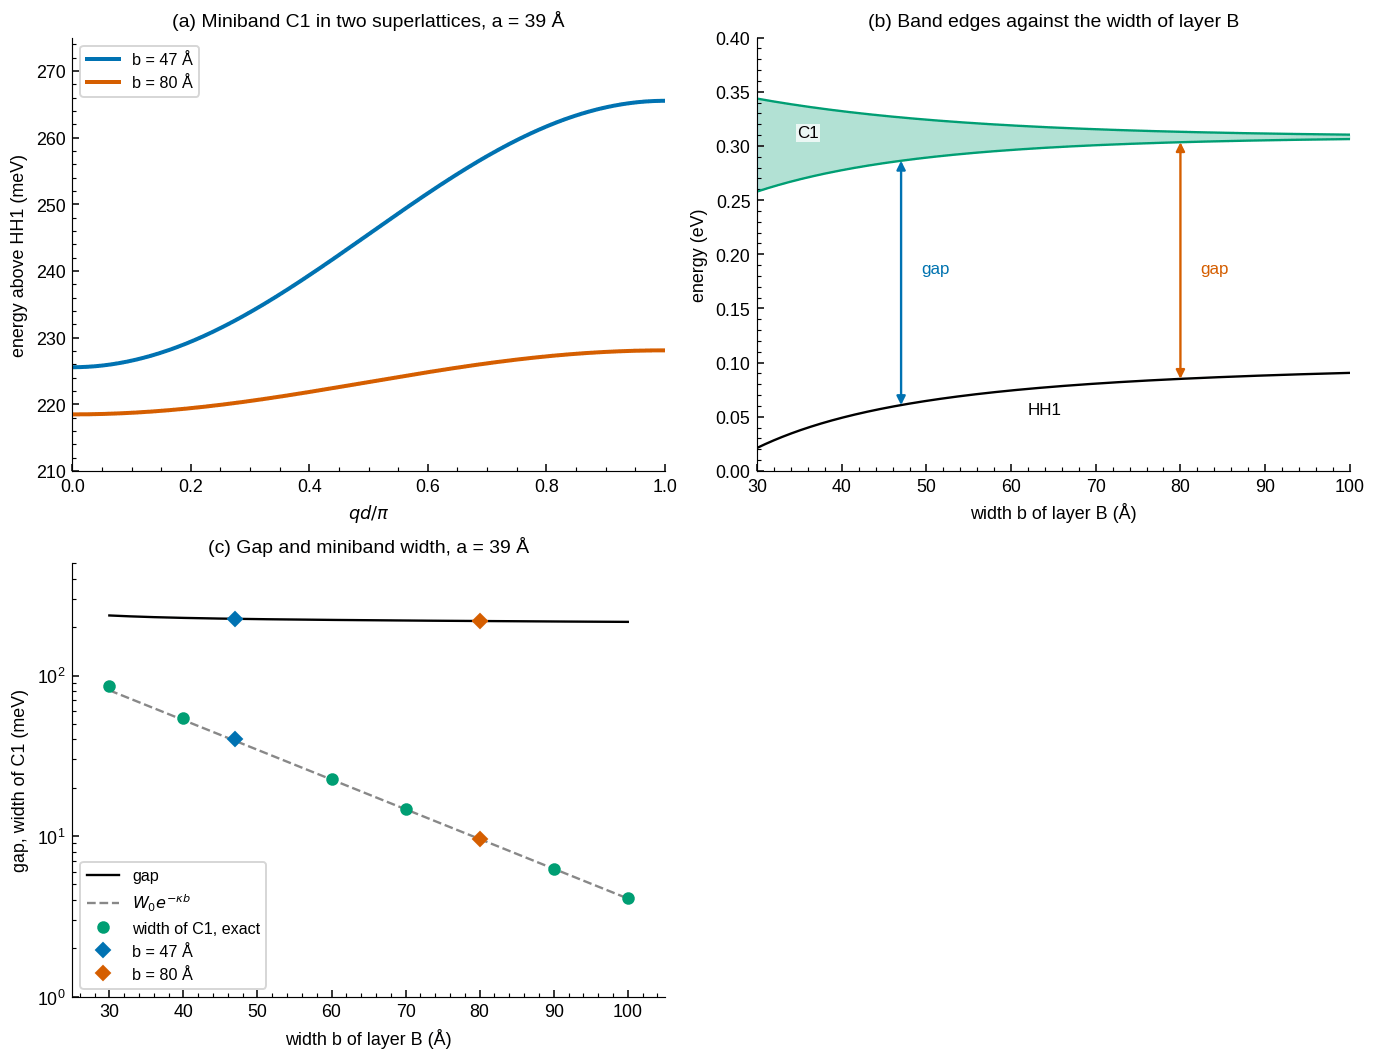

**Problem.** A type-II superlattice alternates layers A (width $a$), which hold the electrons, and layers B (width $b$), which hold the heavy holes. The data come from a two-band Kane model. The width of the electron miniband C1 should follow $W\propto e^{-\kappa b}$ for thick B, because it is set by the amplitude that reaches the next A layer.

1. Find $\kappa$ from panel (a).
2. Explain its size.
3. A wider layer A brings C1 to 0.25 eV in the limit of thick B. How much extra B now narrows the miniband tenfold?

**Solution.**

**1.** Measure the rise of each curve from $qd/\pi=0$ to 1. The blue rise is about 4.2 times the orange one, and the B layers differ by 33 Å:

$$\kappa\approx\frac{\ln 4.2}{33\ \text{Å}}\approx0.043\ \text{Å}^{-1}.$$

**2.** In panel (b), read the energy $E$ on which the two teal edges close. In layer B,

$$\kappa(E)=\sqrt{\frac{(E_c-E)(E-E_v)}{E_p\,c}},$$

with band edges $E_c=0.923$ eV and $E_v=0.102$ eV, coupling energy $E_p=18.3$ eV and $c=\hbar^2/2m_0=3.81$ eV Å². Your reading should return 0.043 Å⁻¹. A one-band barrier with B's conduction-edge mass, $0.0449\,m_0$, gives 0.085 Å⁻¹ at the same energy. The blue rise would then be some 17 times the orange one.

**3.** At 0.25 eV,

$$\kappa=\sqrt{\frac{0.673\times0.148}{18.3\times3.81}}\approx0.038\ \text{Å}^{-1},\qquad \Delta b=\frac{\ln 10}{\kappa}\approx61\ \text{Å}.$$

The original superlattice needs only about 54 Å, which you can check along the dashed line in panel (c). The electron now lies deeper below B's conduction edge, yet its tail reaches further. $\kappa(E)$ peaks at the middle of B's gap, and C1 has moved away from it, towards the valence edge.

Only the slope carries over this way: the prefactor $W_0$ also changes with $a$. Use the law where B is thick; in panel (c), the leftmost teal point already sits above the line.

Time and hardware: a run of the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
